# Pinning factor across a van der Waals gap

A metal and a layered semiconductor are separated by a gap of width $d$. States in the band gap of the semiconductor exchange electrons with the metal, and the charge they take up shifts the bands. For a uniform density of such states the electron barrier is

$$\Phi_n = S(\Phi_M-\chi) + (1-S)(E_g-\phi_0),\qquad S=\frac{1}{1+e^2Dd/\varepsilon}.$$

This page derives the formula from electrostatics, confirms it by minimising an energy, and evaluates it for a model of Ti on MoS$_2$.

## Conventions and premises

The elementary charge $e$ is positive, so an electron carries $-e$. All barriers, work functions and level positions are energies. The permittivity $\varepsilon$ of the gap is absolute, in F/m. The coordinate $z$ runs from the metal surface at $z=0$ to the semiconductor surface at $z=d$.

| Symbol | Meaning |
|---|---|
| $\Phi_M$ | work function of the metal |
| $\chi$ | electron affinity of the semiconductor, with its gap states neutral |
| $E_v,\ E_c$ | band edges at the semiconductor surface |
| $E_g$ | band gap, $E_c-E_v$ |
| $\phi_0$ | height of the charge neutrality level above $E_v$ |
| $D$ | gap states per area and energy |
| $\Phi_n$ | electron barrier, $E_c-E_F$ |

The premises are:

1. Metal and semiconductor are in equilibrium and share one Fermi level $E_F$.
2. The gap states lie in the plane $z=d$. Their density $D$ is the same at every energy in the band gap, and they are filled up to $E_F$ with a sharp edge.
3. The gap contains no charge. The metal carries its charge in the plane $z=0$, and all charge densities are uniform along the interface.
4. $\Phi_M$ and $\chi$ keep their free-surface values. The potential difference between the two surfaces therefore comes from the transferred charge.
5. The semiconductor has no charge besides that of the gap states, and the field vanishes behind them. A later section restores a depletion charge.
6. $E_F$ lies in the band gap, so $0\le\Phi_n\le E_g$.

## Step 1: charge in the gap states

The charge neutrality level is $E_0=E_v+\phi_0$. By definition, filling the gap states up to $E_0$ gives them zero net charge. The Fermi level lies at

$$E_F=E_c-\Phi_n=E_v+E_g-\Phi_n .$$

Moving the filling edge from $E_0$ to $E_F$ adds this number of electrons per area:

$$n=\int_{E_0}^{E_F}D\,dE=D(E_F-E_0)=D(E_g-\phi_0-\Phi_n).$$

A negative $n$ means that electrons have left. The areal charge of the gap states is thus

$$\sigma_s=-en=-eD(E_g-\phi_0-\Phi_n).$$

## Step 2: charge on the metal

The field vanishes inside the metal and, by premise 5, behind the gap states. Gauss's law for a box that encloses both charged planes then requires their total charge to be zero:

$$\sigma_M=-\sigma_s=eD(E_g-\phi_0-\Phi_n).$$

## Step 3: potential difference across the gap

Gauss's law for a box around the metal surface alone gives the field in the gap, $F=\sigma_M/\varepsilon$, counted positive along $+z$. It is constant because the gap contains no charge. The electrostatic potential $V$ therefore falls by

$$V(0)-V(d)=\int_0^d F\,dz=\frac{\sigma_M d}{\varepsilon}.$$

The local vacuum level follows the electron's potential energy $-eV$. From metal to semiconductor it rises by

$$E_{\rm vac}(d)-E_{\rm vac}(0)=e\,[V(0)-V(d)]=\frac{e\sigma_M d}{\varepsilon}.$$

## Step 4: the same difference from the level diagram

At the metal surface the vacuum level is $\Phi_M$ above $E_F$. At the semiconductor surface it is $\chi$ above $E_c$, and $E_c$ is $\Phi_n$ above $E_F$. Hence

$$E_{\rm vac}(d)-E_{\rm vac}(0)=\Phi_n+\chi-\Phi_M .$$

## Step 5: solving for the barrier

Equate the two expressions for the vacuum-level difference and insert $\sigma_M$ from Step 2:

$$\Phi_n+\chi-\Phi_M=g\,(E_g-\phi_0-\Phi_n),\qquad g=\frac{e^2Dd}{\varepsilon}.$$

The number $g$ is dimensionless. Collecting the terms in $\Phi_n$ gives

$$(1+g)\,\Phi_n=(\Phi_M-\chi)+g\,(E_g-\phi_0).$$

Divide by $1+g$ and define $S=1/(1+g)$. Since $g/(1+g)=1-S$,

$$\boxed{\Phi_n=S(\Phi_M-\chi)+(1-S)(E_g-\phi_0)}$$

At fixed semiconductor parameters, gap width and permittivity, $S=\partial\Phi_n/\partial\Phi_M$. This slope is the pinning factor.

## Reading the result

**Limits.** For $D\to0$, $S\to1$ and $\Phi_n\to\Phi_M-\chi$, the Schottky–Mott barrier. For $D\to\infty$, $S\to0$ and $\Phi_n\to E_g-\phi_0$: the Fermi level is pinned at the charge neutrality level.

**Weighted mean.** For finite positive $D$, both weights $S$ and $1-S$ lie between 0 and 1. The barrier therefore lies between its two limiting values. If both limits lie between 0 and $E_g$, premise 6 is satisfied.

**Half pinning.** The condition $S=1/2$ means $g=1$, which defines the density

$$D_{1/2}=\frac{\varepsilon}{e^2d}.$$

In terms of it, $S=1/(1+D/D_{1/2})$. At fixed $D$ and $\varepsilon$, a wider gap gives a smaller $S$, because the same transferred charge produces a larger potential difference.

**Hole barrier.** With $\Phi_p=E_F-E_v=E_g-\Phi_n$, substitution gives

$$\Phi_p=S(E_g+\chi-\Phi_M)+(1-S)\phi_0 .$$

The electron and hole barriers thus change with $\Phi_M$ at the opposite rates $S$ and $-S$.

## Confirmation by minimising the energy

The same charge transfer follows without using the level diagram after contact. Start with neutral surfaces and aligned vacuum levels. The neutrality level then lies above the metal's Fermi level by

$$\Delta=(\Phi_M-\chi)-(E_g-\phi_0).$$

Move $n$ electrons per area from the metal, treated as a reservoir at fixed Fermi level, into the gap states. Three energies per area contribute:

- Lifting the electrons to the neutrality level costs $n\Delta$.
- Filling successive states above that level costs $\int_0^{n/D}D\epsilon\,d\epsilon=n^2/(2D)$, with $\epsilon$ measured from $E_0$.
- The field of magnitude $e|n|/\varepsilon$ stores $\tfrac12\varepsilon(en/\varepsilon)^2d=e^2dn^2/(2\varepsilon)$.

For negative $n$, the same expressions describe electrons moved from the gap states to the metal. The total is

$$W(n)=n\Delta+\frac{n^2}{2D}+\frac{e^2d\,n^2}{2\varepsilon}.$$

Its second derivative, $1/D+e^2d/\varepsilon$, is positive, so the stationary point is the minimum:

$$n=-\frac{\Delta}{1/D+e^2d/\varepsilon}=-SD\Delta .$$

Step 1 gives $\Phi_n=E_g-\phi_0-n/D=E_g-\phi_0+S\Delta$. Inserting $\Delta$ reproduces the boxed formula.

The two quadratic terms are the energies of two capacitances in series, $C_q=e^2D$ for filling the states and $C_g=\varepsilon/d$ for the gap. In these terms $S=C_g/(C_g+C_q)$.

## Restoring the depletion charge

Let the semiconductor carry a further, given charge $Q$ per area behind the gap-state plane, with zero field beyond it. The barrier is still defined at $z=d$. Neutrality now requires

$$\sigma_M=eD(E_g-\phi_0-\Phi_n)-Q .$$

Steps 3 to 5 then give

$$\Phi_n(Q)=\Phi_n(0)-\frac{S\,e\,d\,Q}{\varepsilon}.$$

A positive depletion charge, as from ionised donors, lowers the electron barrier. Omitting $Q$ changes the barrier by less than a chosen energy $\delta>0$ if

$$|Q|<\frac{\varepsilon\,\delta}{S\,e\,d}=\delta\left(\frac{\varepsilon}{ed}+eD\right).$$

This inequality makes the neglect of depletion charge a condition that can be checked.

## Numerical illustration: a model of Ti on MoS$_2$

The model describes an idealised, unreacted Ti contact on multilayer 2H-MoS$_2$, with an assumed density of gap states. The film is assumed to have the bulk band gap, and an empty gap with $\varepsilon=\varepsilon_0$ is assumed to remain under the metal.

| Input | Value | Origin |
|---|---|---|
| $E_g$ | 1.23 eV | compiled value, Li 2013 |
| lattice constant $a$ | 3.16 Å | compiled value at 300 K, arXiv:1605.07067 |
| $\Phi_M$ | 4.3 eV | assumed |
| $\chi$ | 4.1 eV | assumed |
| $\phi_0$ | 0.8 eV | assumed |
| $d$ | 0.3 nm | assumed |
| $D$ | 10¹⁴ eV$^{-1}$ cm$^{-2}$ | assumed |

The hexagonal surface cell has area $\sqrt3a^2/2$, so the assumed $D$ corresponds to 0.0865 states per eV and cell. Half pinning requires $D_{1/2}$ = 1.84 × 10¹³ eV$^{-1}$ cm$^{-2}$. The assumed density exceeds this value, so $S<1/2$.

The coupling and pinning factor are

- $g=e^2Dd/\varepsilon_0$ = 5.43,
- $S=1/(1+g)$ = 0.156.

The two limiting barriers are $\Phi_M-\chi$ = 0.200 eV and $E_g-\phi_0$ = 0.430 eV. Their weighted mean is

**$\Phi_n$ = 0.394 eV.**

The Fermi level lies 0.0358 eV above the neutrality level. The gap states therefore hold 3.58 × 10¹² extra electrons per cm$^2$, and the vacuum level rises by 0.194 eV from metal to semiconductor.

Replacing the metal by one whose assumed work function is 0.5 eV larger raises the barrier by 0.0778 eV. An assumed depletion charge of 10¹² elementary charges per cm$^2$, positive in sign, would lower the barrier by 8.44 meV.

Metals with work functions of 4.3 eV and 4.8 eV give clearly different barriers at low $D$, but nearly the same barrier at high $D$, where both curves approach $E_g-\phi_0$. The barriers are plotted against $D$ without depletion charge, with $E_g$, $\chi$, $\phi_0$ and $d$ fixed at the values in the table and $\varepsilon=\varepsilon_0$. At $D_{1/2}$ their separation has fallen to half the difference in work function.

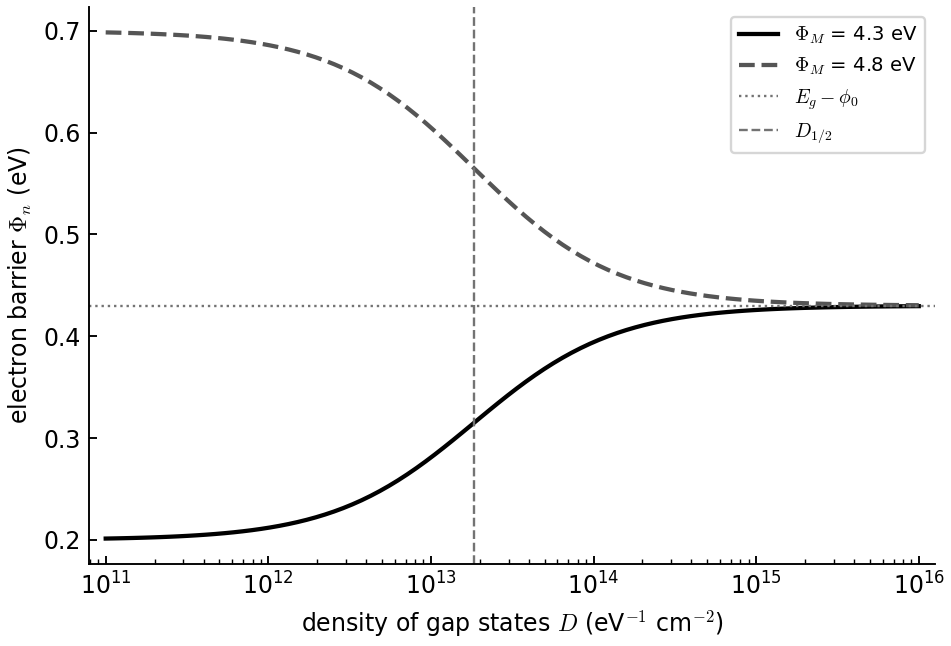

These barriers belong to the model, since they depend on the assumed parameters.